**Student:** I have one permittivity for a ferroelectric at constant temperature and another for the same crystal without heat exchange. Why should the difference be tied to heat capacities?

**Lecturer:** Because both follow from one thermodynamic potential. The premises come first.

1. The crystal is homogeneous, in a single domain, and changes reversibly. Its temperature is $\theta$, its entropy per unit reference volume $S$.
2. $x_\lambda$ are the six strains in Voigt notation (engineering shears), $X_\lambda$ the conjugate stresses, $E_i$ the field and $D_i$ the electric displacement. Repeated indices are summed. The energy per unit reference volume obeys
$$dU=\theta\,dS+X_\lambda\,dx_\lambda+E_i\,dD_i .$$
3. The working state has zero stress and zero field, and all coefficients are derivatives taken there.
4. The state is strictly stable: for every nonzero small change of $(\theta,X,E)$,
$$dS\,d\theta+dx_\lambda\,dX_\lambda+dD_i\,dE_i>0 .$$

## One potential, shared coefficients

**Student:** You control stress and field, but $U$ has strain and displacement as its variables.

**Lecturer:** So we transform. Let $g=U-\theta S-X_\lambda x_\lambda-E_iD_i$. Differentiating and inserting $dU$ leaves
$$dg=-S\,d\theta-x_\lambda\,dX_\lambda-D_i\,dE_i .$$
With $g$ twice continuously differentiable, its mixed second derivatives do not depend on the order, which gives
$$p_i\equiv\left(\frac{\partial D_i}{\partial\theta}\right)_{X,E}=\left(\frac{\partial S}{\partial E_i}\right)_{\theta,X},\qquad
\alpha_\lambda\equiv\left(\frac{\partial x_\lambda}{\partial\theta}\right)_{X,E}=\left(\frac{\partial S}{\partial X_\lambda}\right)_{\theta,E},$$
$$d_{i\lambda}\equiv\left(\frac{\partial D_i}{\partial X_\lambda}\right)_{\theta,E}=\left(\frac{\partial x_\lambda}{\partial E_i}\right)_{\theta,X}.$$
These are the pyroelectric, thermal expansion and piezoelectric coefficients. Let $c^E=\theta(\partial S/\partial\theta)_{X,E}$ be the heat capacity per volume at constant stress and field, $s_{\lambda\mu}$ the isothermal compliance at constant field, and $\varepsilon_{ij}$ the isothermal permittivity at constant stress. Then
$$dS=\frac{c^E}{\theta}\,d\theta+\alpha_\lambda\,dX_\lambda+p_i\,dE_i,\tag{1}$$
$$dx_\lambda=\alpha_\lambda\,d\theta+s_{\lambda\mu}\,dX_\mu+d_{i\lambda}\,dE_i,\tag{2}$$
$$dD_i=p_i\,d\theta+d_{i\lambda}\,dX_\lambda+\varepsilon_{ij}\,dE_j.\tag{3}$$

## Closing the door to heat

**Student:** If no heat flows, why not drop the $d\theta$ terms?

**Lecturer:** That would hold the temperature, not the entropy. A reversible change without heat exchange has $dS=0$. Premise 4 with $dX=dE=0$ gives $c^E>0$, so we may solve (1) for the temperature change:
$$d\theta=-\frac{\theta}{c^E}\left(\alpha_\mu\,dX_\mu+p_j\,dE_j\right).\tag{4}$$
Put this into (3):
$$dD_i=\left(d_{i\mu}-\frac{\theta p_i\alpha_\mu}{c^E}\right)dX_\mu+\left(\varepsilon_{ij}-\frac{\theta p_ip_j}{c^E}\right)dE_j .$$
Put it into (2):
$$dx_\lambda=\left(s_{\lambda\mu}-\frac{\theta\alpha_\lambda\alpha_\mu}{c^E}\right)dX_\mu+\left(d_{j\lambda}-\frac{\theta\alpha_\lambda p_j}{c^E}\right)dE_j .$$
The brackets are the adiabatic coefficients. Hence
$$\varepsilon^{\rm iso}_{ij}-\varepsilon^{\rm ad}_{ij}=\frac{\theta p_ip_j}{c^E},\qquad
d^{\rm iso}_{i\lambda}-d^{\rm ad}_{i\lambda}=\frac{\theta p_i\alpha_\lambda}{c^E},\qquad
s^{\rm iso}_{\lambda\mu}-s^{\rm ad}_{\lambda\mu}=\frac{\theta\alpha_\lambda\alpha_\mu}{c^E}.\tag{5}$$

**Student:** So every adiabatic coefficient is the smaller one?

**Lecturer:** Not from (5). The diagonal elements of $\varepsilon$ and $s$ cannot rise, because their corrections are squares divided by a positive number. For $d_{i\lambda}$ the sign of $p_i\alpha_\lambda$ decides.

**Student:** Then I reverse the polar axis. That flips the sign of $p_3$, and your correction to $d_{33}$ changes sign!

**Lecturer:** So does $d_{33}$ itself, since $D_3$ changes sign and $X_3$ does not. Both sides of the middle relation flip together. The corrections to $\varepsilon_{33}$ and $s_{33}$ contain two factors of the same kind and stay as they were.

## Two heat capacities

**Student:** Now hold $D$ instead of $E$. Isn't the heat capacity still a matter of warming the same crystal?

**Lecturer:** The field must change during the warming to keep $D$ fixed, and (1) says that a field change alters the entropy. Take a tetragonal crystal of point group $C_{4v}$ with its polar axis along 3. A half-turn about that axis leaves the working state unchanged but reverses components 1 and 2 of a vector. Therefore $p_1=p_2=0$ and $\varepsilon_{13}=\varepsilon_{23}=0$. Write $p=p_3$ and $\varepsilon_{\rm iso}=\varepsilon_{33}$.

Set $dX=0$ and $dD=0$ in (3). Components 1 and 2 read $\varepsilon_{ij}\,dE_j=0$ with $i,j=1,2$. Premise 4 with $d\theta=dX=0$ makes the permittivity positive definite, so $dE_1=dE_2=0$. Component 3 gives
$$dE_3=-\frac{p}{\varepsilon_{\rm iso}}\,d\theta .$$
Insert this into (1) and multiply by $\theta/d\theta$:
$$c^D=c^E-\frac{\theta p^2}{\varepsilon_{\rm iso}} .\tag{6}$$

**Student:** The permittivity difference has $c^E$ in the denominator, the heat-capacity difference has $\varepsilon_{\rm iso}$. Where is the common factor?

**Lecturer:** Divide each by its own reference value. From (5), $\varepsilon_{\rm ad}/\varepsilon_{\rm iso}=1-\theta p^2/(c^E\varepsilon_{\rm iso})$. From (6), $c^D/c^E$ is the same expression. Therefore
$$\boxed{\frac{\varepsilon_{\rm ad}}{\varepsilon_{\rm iso}}=\frac{c^D}{c^E}=1-k^2,\qquad k^2=\frac{\theta p^2}{c^E\varepsilon_{\rm iso}}}\tag{7}$$

**Student:** What stops me from choosing $p$ so large that $k^2$ exceeds one?

**Lecturer:** Stability does. Warm the crystal by $d\theta\neq0$ at fixed stress and fixed $D$. In premise 4 the terms $dx_\lambda\,dX_\lambda$ and $dD_i\,dE_i$ vanish, leaving
$$dS\,d\theta=\frac{c^D}{\theta}\,(d\theta)^2>0 .$$
So $c^D>0$, and (7) gives $k^2<1$. For $p\neq0$ we also have $k^2>0$.

## A check by another route

**Student:** I would trust it more if you controlled $D$ from the start.

**Lecturer:** At fixed stress and $dE_1=dE_2=0$, (3) gives $dE_3=(dD_3-p\,d\theta)/\varepsilon_{\rm iso}$. Then (1), with (6), becomes
$$dS=\frac{c^D}{\theta}\,d\theta+\frac{p}{\varepsilon_{\rm iso}}\,dD_3 .$$
Setting $dS=0$ yields $d\theta=-\theta p\,dD_3/(\varepsilon_{\rm iso}c^D)$, and so
$$\frac{1}{\varepsilon_{\rm ad}}=\frac{dE_3}{dD_3}=\frac{1}{\varepsilon_{\rm iso}}+\frac{\theta p^2}{\varepsilon_{\rm iso}^2c^D}=\frac{1}{\varepsilon_{\rm iso}}\,\frac{c^D+\theta p^2/\varepsilon_{\rm iso}}{c^D}=\frac{c^E}{\varepsilon_{\rm iso}c^D}.$$
This is (7) again. The reciprocal permittivities differ by a term with $c^D$, the permittivities themselves by a term with $c^E$.

## Numbers just below a Curie point

**Student:** Give me a case where I can see the difference.

**Lecturer:** Take a model ferroelectric memory oxide: a tetragonal, single-domain plate, free of stress, between short-circuited electrodes. Its assumed Curie point is 400 K, and we work 4 K below it, at $\theta$ = 396 K. Axis 3 points along the spontaneous polarisation. The coefficients at this temperature are assumed too:

| Assumed quantity | Value |
|---|---|
| $\varepsilon_{\rm iso}/\varepsilon_0$ | 500 |
| $p$ | −0.001 C/(m² K) |
| $c^E$ | 3 × 10⁶ J/(m³ K) |
| $\alpha_3$ | -5 × 10⁻⁵ 1/K |
| $d_{33}^{\rm iso}$ | 2 × 10⁻¹⁰ C/N |
| $s_{33}^{\rm iso}$ | 1.5 × 10⁻¹¹ 1/Pa |

**Student:** Does this set respect premise 4?

**Lecturer:** For changes of $\theta$, $X_3$ and $E_3$ it does: the symmetric matrix of (1) to (3), scaled to a unit diagonal, has positive eigenvalues. Now (7) gives $k^2$ = 0.0298, and hence

$\varepsilon_{\rm ad}/\varepsilon_{\rm iso}=c^D/c^E$ = 0.9702.

The relative permittivity drops by 14.9, to 485.1. The heat capacity drops by 8.94 × 10⁴ J/(m³ K) when $D$ is held instead of $E$.

**Student:** And the mechanical coefficients?

**Lecturer:** Here $p$ and $\alpha_3$ are both negative, so their product is positive and $d_{33}$ falls as well. From (5), $d_{33}^{\rm ad}$ = 1.934 × 10⁻¹⁰ C/N and $s_{33}^{\rm ad}$ = 1.467 × 10⁻¹¹ 1/Pa. In this model, preventing heat exchange lowers all three axial coefficients, and the fractional drop in permittivity equals the fractional drop in heat capacity.

Would all three coefficients still fall if $p$ had another size or sign? The plot shows the ratio of each adiabatic coefficient to its isothermal value against $p$, at $\theta$ = 396 K and with the other values in the table held fixed. The permittivity ratio falls on both sides of $p=0$ and the compliance ratio stays constant below 1, but the ratio for $d_{33}$ rises above 1 when $p$ is positive, because $p\alpha_3$ is then negative.

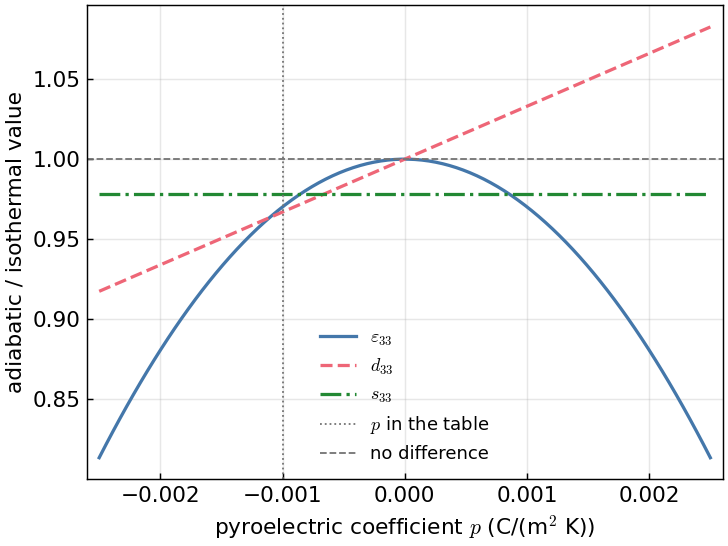

